\section*{Premises and conventions}

A linear-to-bent coordinate is modelled by a particle of mass $m$ in a plane with polar coordinates $\rho\ge 0$ and $\varphi$. Its potential is
\begin{equation}
V(\rho)=\frac{k\rho^2}{2}+\frac{c}{\rho^2},\qquad k>0,\quad c>0 .
\label{pot}
\end{equation}
The distance $\rho$ measures the bend, and $\rho=0$ is the linear configuration. The angular momentum about the axis is $\hbar K$. Since $K$ enters the energy through $K^2$, take $K=0,1,2,\dots$ Two abbreviations recur:
\begin{equation}
\omega=\sqrt{k/m},\qquad \gamma=\frac{\sqrt{2mc}}{\hbar}>0 .
\label{abbr}
\end{equation}
Radial functions are required to be finite at $\rho=0$ and normalisable. At each line marked \textbf{Predict}, cover what follows and commit to an answer.

\section*{Problem 1. Absorb the barrier}

Separate the Schr\"odinger equation and show that $c$ and $K$ enter the radial equation through one number.

\subsection*{Solution}

Insert $\psi=R(\rho)e^{iK\varphi}$:
\begin{equation}
-\frac{\hbar^2}{2m}\left(R''+\frac{R'}{\rho}-\frac{K^2}{\rho^2}R\right)
+\left(\frac{k\rho^2}{2}+\frac{c}{\rho^2}\right)R=ER .
\end{equation}

\textbf{Predict:} two terms have the same dependence on $\rho$. What is their sum?

The centrifugal term and the barrier both vary as $1/\rho^2$. By the definition of $\gamma$ in (\ref{abbr}),
\begin{equation}
\frac{\hbar^2K^2}{2m\rho^2}+\frac{c}{\rho^2}=\frac{\hbar^2s^2}{2m\rho^2},
\qquad s=\sqrt{K^2+\gamma^2}.
\label{s}
\end{equation}
With $\rho=x\sqrt{\hbar/(m\omega)}$ and $E=\hbar\omega\,\varepsilon$, and primes now denoting derivatives with respect to $x$, the equation becomes
\begin{equation}
-\frac12\left(R''+\frac{R'}{x}-\frac{s^2}{x^2}R\right)+\frac{x^2}{2}R=\varepsilon R .
\label{rad}
\end{equation}
This is the radial equation of a plain two-dimensional oscillator, with the integer $K$ replaced by the number $s$, which need not be an integer.

\section*{Problem 2. Find the levels}

Solve (\ref{rad}) for $\varepsilon$.

\subsection*{Solution}

Near $x=0$ the two possible behaviours are $x^{s}$ and $x^{-s}$. Finiteness selects $x^s$. Write
\begin{equation}
R=x^s e^{-x^2/2}f(t),\qquad t=x^2 .
\end{equation}
Substitution gives, with primes on $f$ denoting derivatives with respect to $t$,
\begin{equation}
t f''+(s+1-t)f'+\nu f=0,\qquad \nu=\frac{\varepsilon-s-1}{2}.
\end{equation}
For $f=\sum_j a_jt^j$, equating powers of $t$ yields
\begin{equation}
a_{j+1}=\frac{j-\nu}{(j+1)(j+1+s)}\,a_j .
\label{rec}
\end{equation}

\textbf{Predict:} what happens to $R$ at large $x$ if this recursion never stops?

For large $j$ the ratio approaches $1/j$, as in the series of $e^t$. Then $f$ grows as $e^{t}$ times a power of $t$, which defeats the factor $e^{-t/2}$, and $R$ is not normalisable. The recursion must therefore stop, which requires $\nu=n$ with $n=0,1,2,\dots$ The levels are
\begin{equation}
E_{nK}=\hbar\omega\left(2n+1+\sqrt{K^2+\gamma^2}\right).
\label{E}
\end{equation}

\section*{Problem 3. Find how far a series in $K^2$ reaches}

Expand (\ref{E}) in powers of $K^2$ and determine for which $K$ the series converges.

\subsection*{Solution}

Put $y=K^2/\gamma^2$, so that the square root is $\gamma\sqrt{1+y}$. Write
\begin{equation}
\sqrt{1+y}=1+\sum_{j\ge1}b_jy^j .
\end{equation}
The function $w=\sqrt{1+y}$ satisfies $2(1+y)\,dw/dy=w$. Equating powers of $y$ gives
\begin{equation}
b_1=\frac12,\qquad b_{j+1}=-\frac{j-\frac12}{j+1}\,b_j .
\label{b}
\end{equation}
The signs alternate, starting with plus.

\textbf{Predict:} the levels are smooth for every real $K$. Does the series then converge for every real $K$?

It does not. The ratio of successive terms has the magnitude
\begin{equation}
\left|\frac{b_{j+1}y^{j+1}}{b_jy^j}\right|=y\,\frac{j-\frac12}{j+1}\longrightarrow y
\qquad(j\to\infty).
\label{ratio}
\end{equation}
The series converges for $y<1$ and diverges for $y>1$. In terms of $K$, it converges for $K<\gamma$ and diverges for $K>\gamma$.

The border $K=\gamma$ needs its own argument. There each term is smaller than its predecessor by the factor $1-\frac{3}{2(j+1)}$. The product of these factors tends to zero because the harmonic series diverges. The terms thus alternate in sign and decrease to zero, so the series converges at $K=\gamma$ as well.

The obstacle sits at $y=-1$, that is at $K^2=-\gamma^2$. There $s=0$: the continued centrifugal term cancels the barrier $c/\rho^2$, and the square root has a branch point. No real $K$ reaches this point, but its distance from $K^2=0$ sets the radius for real $K$.

\section*{Problem 4. Repackage the levels}

An effective rotational Hamiltonian for fixed $n$ is written with the sign convention
\begin{equation}
E=E_0+AK^2-\Delta_KK^4+H_KK^6+L_KK^8+\dots
\label{watson}
\end{equation}
Here $A$ denotes the whole coefficient of $K^2$. Show that the levels (\ref{E}) are $E_0+A\,G$ with
\begin{equation}
G(K)=\frac{2}{\alpha}\left(\sqrt{1+\alpha K^2}-1\right),
\label{G}
\end{equation}
and find all the constants displayed in (\ref{watson}).

\subsection*{Solution}

Split off the value at $K=0$, which is $E_0=\hbar\omega(2n+1+\gamma)$. What remains is
\begin{equation}
E-E_0=\hbar\omega\gamma\left(\sqrt{1+K^2/\gamma^2}-1\right).
\end{equation}

\textbf{Predict:} compare with $A\,G$. Which $\alpha$ and which $A$ make the two agree?

The square roots agree for $\alpha=1/\gamma^2$. The prefactors agree if $A\gamma^2=\hbar\omega\gamma/2$. Therefore
\begin{equation}
\alpha=\frac{1}{\gamma^2},\qquad A=\frac{\hbar\omega}{2\gamma}.
\label{match}
\end{equation}
The recursion (\ref{b}) gives $b_2=-\frac18$, $b_3=-\frac12b_2$ and $b_4=-\frac58b_3$, hence
\begin{equation}
G=K^2-\frac{\alpha}{4}K^4+\frac{\alpha^2}{8}K^6-\frac58\,\frac{\alpha^3}{8}K^8+\dots
\end{equation}
Comparison with (\ref{watson}) yields
\begin{equation}
\Delta_K=\frac{A\alpha}{4},\qquad H_K=\frac{A\alpha^2}{8},\qquad L_K=-\frac58\,\alpha H_K.
\label{consts}
\end{equation}
Two parameters, $A$ and $\alpha$, generate the whole tower of distortion constants. Eliminating $\alpha$ ties the sextic constant to the lower ones:
\begin{equation}
H_K=\frac{2\Delta_K^2}{A}.
\end{equation}

\textbf{Predict:} the energy is an endless series in $K^2$. Is $K^2$ an endless series in the energy?

Solve (\ref{G}) for the root and square: $(1+\alpha G/2)^2=1+\alpha K^2$. With $W=E-E_0=AG$ this becomes
\begin{equation}
K^2=G+\frac{\alpha}{4}G^2=\frac{W}{A}+\frac{\Delta_K}{A^3}W^2 .
\label{inv}
\end{equation}
The inverse relation stops after two terms. It will serve as a check in the last problem.

\section*{Problem 5. Go to large $K$}

Find how the energy grows for $K\gg\gamma$, and explain the growth by the shape of the bender.

\subsection*{Solution}

\textbf{Predict:} a rigid rotor gives $K^2$. Which power survives here?

Draw $\sqrt\alpha\,K$ out of the root and expand in $1/(\alpha K^2)$:
\begin{equation}
A\,G=A\left(\frac{2}{\sqrt\alpha}\,K-\frac{2}{\alpha}+\frac{1}{\alpha^{3/2}K}+\dots\right)
\label{lin}
\end{equation}
The energy becomes linear in $K$, and by (\ref{match}) the slope is $\hbar\omega$.

To see the mechanism, treat $K^2$ as a continuous parameter of the radial equation. The Hellmann--Feynman theorem then gives the mean rotational constant in the state:
\begin{equation}
\left\langle\frac{\hbar^2}{2m\rho^2}\right\rangle=\frac{dE}{d(K^2)}=\frac{\hbar\omega}{2\sqrt{K^2+\gamma^2}} .
\label{hf}
\end{equation}
At $K=0$ this equals $A$. At large $K$ it falls as $1/K$, because the rotation drives the particle outward. A coefficient that falls as $1/K$, multiplied by $K^2$, leaves growth as $K$.

The passage between the two regimes is measured by the local exponent of the rotational energy:
\begin{equation}
p(K)=\frac{K}{G}\frac{dG}{dK}=1+\frac{1}{\sqrt{1+\alpha K^2}} .
\label{p}
\end{equation}
It falls from two at $K\to0$ to one at $K\to\infty$.

\textbf{Predict:} what does the series cut after $K^4$ do instead?

The derivative of $AK^2-\Delta_KK^4$ vanishes at $K^2=A/(2\Delta_K)$. Beyond this point the truncated energy decreases, while $A\,G$ keeps rising.

\section*{Problem 6. Water ground state near $K_a=10$}

Represent the $K_a$ ladder of the water ground state by a model bender with $n=0$. At fixed $J$, large enough for all levels used, treat $K$ as conserved, identify $K_a$ with $K$, and put the $J$-dependent energy into $E_0$. Energies are given as wavenumbers. The model's parameters are assumed: $A=16\ \mathrm{cm^{-1}}$ and $\Delta_K=0.05\ \mathrm{cm^{-1}}$. The numbers below are results of this model. Find the radius of convergence, test the series at $K_a=8$ and $K_a=10$, and find the spacing to the next level above $K_a=10$.

\subsection*{Solution}

\emph{Radius.} From (\ref{consts}), $\alpha=4\Delta_K/A=0.0125$, so
\begin{equation}
\gamma=\sqrt{\frac{A}{4\Delta_K}}=8.94.
\end{equation}
By (\ref{match}), the asymptotic slope $\hbar\omega$ is $286\ \mathrm{cm^{-1}}$ per unit of $K$. The sextic constant follows as $H_K=0.0312\ \mathrm{m^{-1}}$.

\textbf{Predict:} on which side of the radius does each of the two levels lie?

The level $K_a=8$ lies inside and $K_a=10$ lies outside. The corresponding values of $y=\alpha K^2$ are $0.800$ and $1.25$.

\emph{Series against closed form.} The table lists $E-E_0$ in $\mathrm{cm^{-1}}$, with the series cut after $N$ terms.

\begin{center}
\begin{tabular}{lrr}
$N$ & $K_a=8$ & $K_a=10$\\
\hline
$2$ & $819.2$ & $1100.0$\\
$3$ & $901.1$ & $1412.5$\\
$6$ & $869.3$ & $1181.7$\\
$7$ & $878.0$ & $1378.4$\\
$30$ & $874.6$ & $-672.5$\\
\hline
$A\,G$ & $874.6$ & $1280.0$
\end{tabular}
\end{center}

At $K_a=8$ the sums settle on the closed form. At $K_a=10$ the last sum is even negative.

Inside the radius the longer sums follow the closed form more closely than the short ones, but at the right-hand edge of the figure they miss it by more. Plotted is $E-E_0$ against $K_a$, drawn as a continuous variable, for the closed form and for the series cut after two, three, six and seven terms, with $A=16\ \mathrm{cm^{-1}}$ and $\Delta_K=0.05\ \mathrm{cm^{-1}}$ held fixed. The vertical line marks the radius of convergence, $K_a=\gamma$.

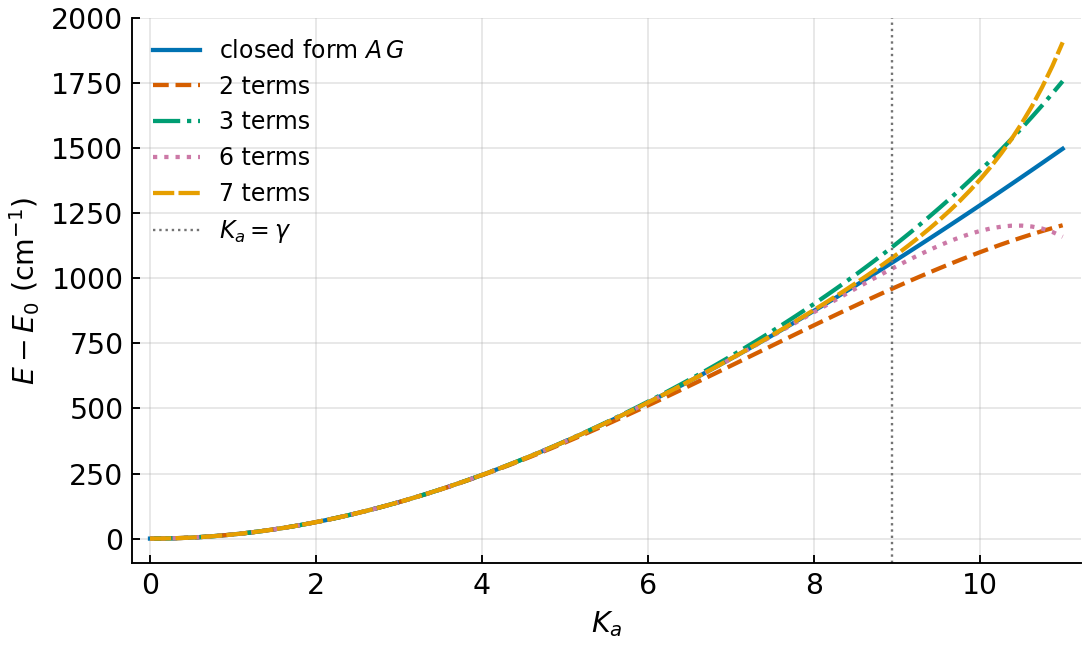

\textbf{Predict:} could a well-chosen cut rescue the series at $K_a=10$?

By (\ref{ratio}) the terms shrink as long as
\begin{equation}
j<\frac{1+y/2}{y-1}=6.5,
\end{equation}
and grow afterwards. The smallest term is therefore number $7$, and its magnitude is $196.7\ \mathrm{cm^{-1}}$. Two successive sums differ by at least this amount. At least one of any two successive sums thus misses the closed form by $98.3\ \mathrm{cm^{-1}}$ or more, and adding further terms cannot cure this.

\emph{Spacing.} The step from $K_a=10$ to the next level, obtained from three expressions with the same $A$ and $\alpha$, is
\begin{itemize}
\item $218\ \mathrm{cm^{-1}}$ from $A\,G$,
\item $104\ \mathrm{cm^{-1}}$ from the series cut after $K^4$,
\item $345\ \mathrm{cm^{-1}}$ from the series cut after $K^6$.
\end{itemize}
The two truncations fall on opposite sides of the closed form, as the alternating signs suggest.

\emph{Growth law.} Equation (\ref{p}) gives the local exponent $p=1.67$ at $K_a=10$. The model ladder is there between the quadratic and the linear regime.

\emph{Check.} Insert $W=1280.0\ \mathrm{cm^{-1}}$ into (\ref{inv}). The two terms are $80.0$ and $20.0$, and their sum is $K_a^2$. The two-parameter form $E_0+A\,G$ thus reproduces the model's level at a $K_a$ where its power series diverges.